Working time of a nearly first-order adhesive at constant temperature

PROBLEM

I bond a device wafer to a carrier with a model thermoset adhesive of the benzocyclobutene type. I want to know how long the layer can be held at a fixed temperature before it gels. The conversion α is the fraction of reactive groups that have reacted, and I describe the cure by

dα/dt = (k₁ + k₂α)(1 − α).

Here k₁ is the rate constant of the first-order path and k₂ that of the autocatalytic path, both in s⁻¹. The working time t is the time from the start of the hold until α reaches the gel conversion α_g. I take the whole layer to be at the hold temperature from t = 0 on, and the rate law to hold up to α_g.

Data for the model:

– Reference temperature: T_r = 473 K.
– First-order rate constant at T_r, assumed: k_r = 2 × 10⁻⁴ s⁻¹.
– Activation energy of k₁, assumed: E = 150 kJ/mol.
– Gel conversion, assumed and taken as independent of temperature: α_g = 0.4.
– Autocatalytic path: k₂ = 0 in parts (b) to (d). In part (e), k₂ may lie anywhere from zero to r_m k₁, with an assumed r_m = 0.1 at every temperature considered.

The temperature dependence of k₁ is the Arrhenius law written about T_r:

k₁(T) = k_r exp[−(E/R)(1/T − 1/T_r)], with R = 8.314 J/(mol K).

Two layers are to be bonded. The fresh layer starts its hold at α = 0. The baked layer has already reached α₀ = 0.1 in its soft bake when its hold starts.

(a) Derive the working time for any starting conversion α₀, and from it the result for α₀ = 0.

(b) Set k₂ = 0. Find the working time of the fresh layer at T_r. Alignment and pressing end 1200 s after the start of the hold. Find the conversion at that moment and the working time that is left.

(c) Find the working time of the baked layer at T_r, with k₂ = 0.

(d) A slower bonding sequence needs a working time of at least t_req = 3600 s from the baked layer. The temperature of the stack is constant during a hold, but it may lie up to δ = 2 K above the setpoint. Find the highest permissible setpoint, with k₂ = 0.

(e) Find how far the setpoint of part (d) must come down if k₂ may be as large as r_m k₁.

SOLUTION

(a) The general working time

At constant temperature k₁ and k₂ are constants, so the rate law separates:

dt = dα / [(k₁ + k₂α)(1 − α)].

I take k₁ > 0, k₂ ≥ 0 and 0 ≤ α₀ < α_g < 1. Both factors in the denominator are then positive over the whole range of integration.

To integrate, I split the fraction:

1/[(k₁ + k₂α)(1 − α)] = [1/(k₁ + k₂)] · [k₂/(k₁ + k₂α) + 1/(1 − α)].

Putting the right-hand bracket over a common denominator confirms this. Its numerator is k₂(1 − α) + k₁ + k₂α = k₁ + k₂, which cancels the prefactor.

The first term in the bracket integrates to ln(k₁ + k₂α), the second to −ln(1 − α). Between α₀ and α_g this gives

t = [1/(k₁ + k₂)] · ln{ (k₁ + k₂α_g)(1 − α₀) / [(k₁ + k₂α₀)(1 − α_g)] }.   (1)

For a layer that starts at α₀ = 0 it becomes

t = ln{ (k₁ + k₂α_g) / [k₁(1 − α_g)] } / (k₁ + k₂).   (2)

The argument of each logarithm is a pure number and the divisor is in s⁻¹, so t comes out in seconds.

(b) The fresh layer at the reference temperature

With k₂ = 0 the factor k₁ cancels inside the logarithm of (2), and I am left with

t = −ln(1 − α_g)/k₁.   (3)

The numerator is −ln(1 − 0.4) = 0.5108. At T_r the rate constant is k_r, so

t = 0.5108 / (2 × 10⁻⁴ s⁻¹) = 2554 s.

For the conversion at the end of pressing I need α as a function of time. Replacing α_g in (3) by the conversion α reached at time t, and solving for it, gives

α(t) = 1 − exp(−k₁t).

The exponent at the end of pressing is k_r t_p = (2 × 10⁻⁴ s⁻¹)(1200 s) = 0.240, with t_p the time at which pressing ends. Hence

α(t_p) = 1 − exp(−0.240) = 0.213.

This is below α_g = 0.4, so pressing ends before gelation. The working time left is

2554 s − 1200 s = 1354 s.

(c) The baked layer at the reference temperature

I now put k₂ = 0 into (1) and keep α₀:

t = θ₀/k₁, with θ₀ = ln[(1 − α₀)/(1 − α_g)].   (4)

The number θ₀ is the working time measured in units of 1/k₁. For the baked layer

θ₀ = ln[(1 − 0.1)/(1 − 0.4)] = 0.4055,

t = 0.4055 / (2 × 10⁻⁴ s⁻¹) = 2027 s.

The soft bake has therefore cost 527 s of working time at T_r. Subtracting (4) from (3) shows what this loss is:

−ln(1 − α₀)/k₁.

It is the time that a fresh layer would need at T_r to reach α₀. The rate law contains α and the temperature but no other record of the past, so it makes no difference to the remaining time how the layer arrived at α₀.

(d) The highest setpoint for the slower sequence

By (4), the demand t ≥ t_req means k₁ ≤ k_max, where

k_max = θ₀/t_req = 0.4055 / (3600 s) = 1.126 × 10⁻⁴ s⁻¹.

Since E > 0, k₁ rises with temperature. The demand is thus met at every stack temperature up to the value T_max at which k₁ = k_max. I set k₁(T_max) = k_max in the Arrhenius law, take logarithms and solve for 1/T_max:

1/T_max = 1/T_r + (R/E) ln(k_r/k_max).   (5)

The pieces are

R/E = 5.543 × 10⁻⁵ K⁻¹,

ln(k_r/k_max) = 0.5742,

1/T_r = 0.00211416 K⁻¹.

Together they give

1/T_max = 0.00214599 K⁻¹, so T_max = 465.98 K.

The stack may be hotter than the setpoint by δ, so the highest permissible setpoint is

T_set = T_max − δ = 465.98 K − 2 K = 463.98 K.

The working time t is plotted against the stack temperature for the fresh and the baked layer, with k₂ = 0 and α_g = 0.4. The curve of the baked layer falls to the required 3600 s at T_max, and at T_set it still lies above this value. The fresh layer has the longer working time at every temperature shown.

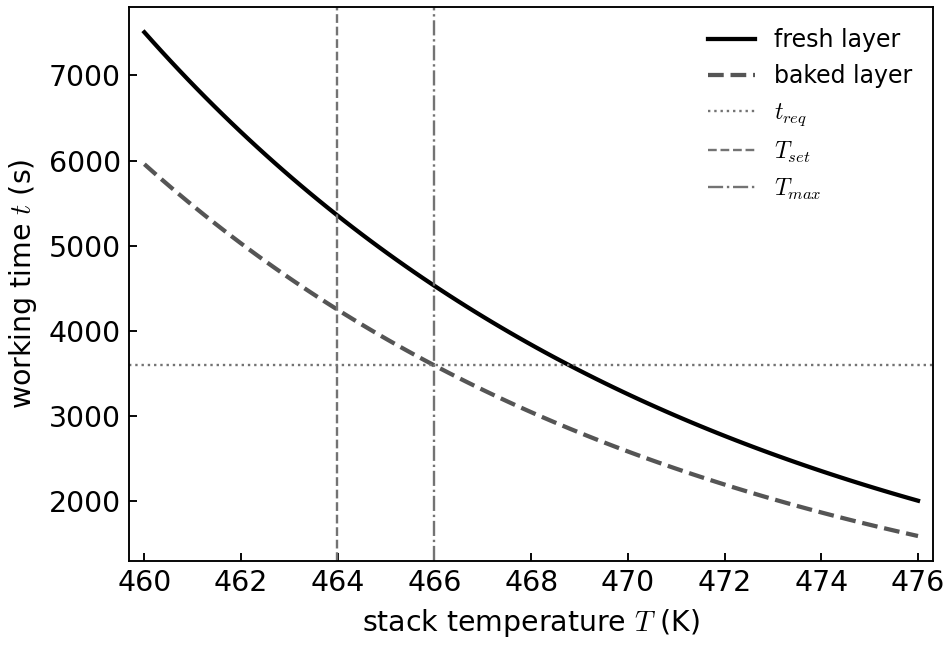

(e) What a small autocatalytic term costs

I write r = k₂/k₁ and take k₁ out of (1). The working time is then t = θ(r)/k₁, with

θ(r) = [1/(1 + r)] · ln{ (1 + rα_g)(1 − α₀) / [(1 + rα₀)(1 − α_g)] }.   (6)

This is the integral

θ(r) = ∫ dα / [(1 + rα)(1 − α)], taken from α₀ to α_g.

At every α > 0 the integrand falls as r grows, so θ(r) falls too. Two things follow. Setting k₂ = 0 overstates the working time whenever k₂ is positive, and the shortest working time in the permitted range belongs to r = r_m.

For the baked layer, (6) gives

θ(r_m) = 0.3952, compared with θ₀ = 0.4055.

I can check this number without the logarithm in (6). For r ≥ 0 and α ≥ 0,

1 − rα ≤ 1/(1 + rα) ≤ 1.

I divide all three members by 1 − α and integrate from α₀ to α_g. Because α/(1 − α) = 1/(1 − α) − 1, the integral of α/(1 − α) is θ₀ − (α_g − α₀). The result is

θ₀ − r[θ₀ − (α_g − α₀)] ≤ θ(r) ≤ θ₀.

At r = r_m the lower bound is 0.3949 and the upper bound is 0.4055. The value 0.3952 lies between them.

Next I look at the worst case for the setpoint found in (d). If the stack runs hotter by the full δ, it sits at T_max, where k₁ = k_max. With r = r_m the working time there is

t = θ(r_m)/k_max = 0.3952 / (1.126 × 10⁻⁴ s⁻¹) = 3509 s.

This misses the required 3600 s by 91 s. The setpoint of part (d) is therefore too high for this range of k₂.

To repair it, I repeat part (d) with θ(r_m) in place of θ₀. The largest permissible first-order rate constant is now

k′_max = θ(r_m)/t_req = 0.3952 / (3600 s) = 1.098 × 10⁻⁴ s⁻¹.

With k′_max in place of k_max, (5) gives a highest stack temperature of

T′_max = 465.68 K,

and subtracting δ gives the new setpoint

T′_set = 465.68 K − 2 K = 463.68 K.

The setpoint comes down by 0.31 K. Subtracting (5) for the two cases shows where this shift comes from:

1/T′_max − 1/T_max = (R/E) ln[θ₀/θ(r_m)].

The required time has dropped out of the difference of reciprocal temperatures. What remains is the logarithm of the ratio of the two dimensionless working times, scaled by R/E.

RESULTS FOR THE MODEL ADHESIVE

(a) The working time is given by (1), and by (2) for a fresh layer.

(b) The fresh layer has 2554 s at 473 K. Its conversion is 0.213 when pressing ends, and 1354 s are then left.

(c) The baked layer has 2027 s at 473 K.

(d) The highest setpoint for 3600 s of working time is 463.98 K with k₂ = 0.

(e) Allowing for k₂ up to r_m k₁ lowers that setpoint to 463.68 K.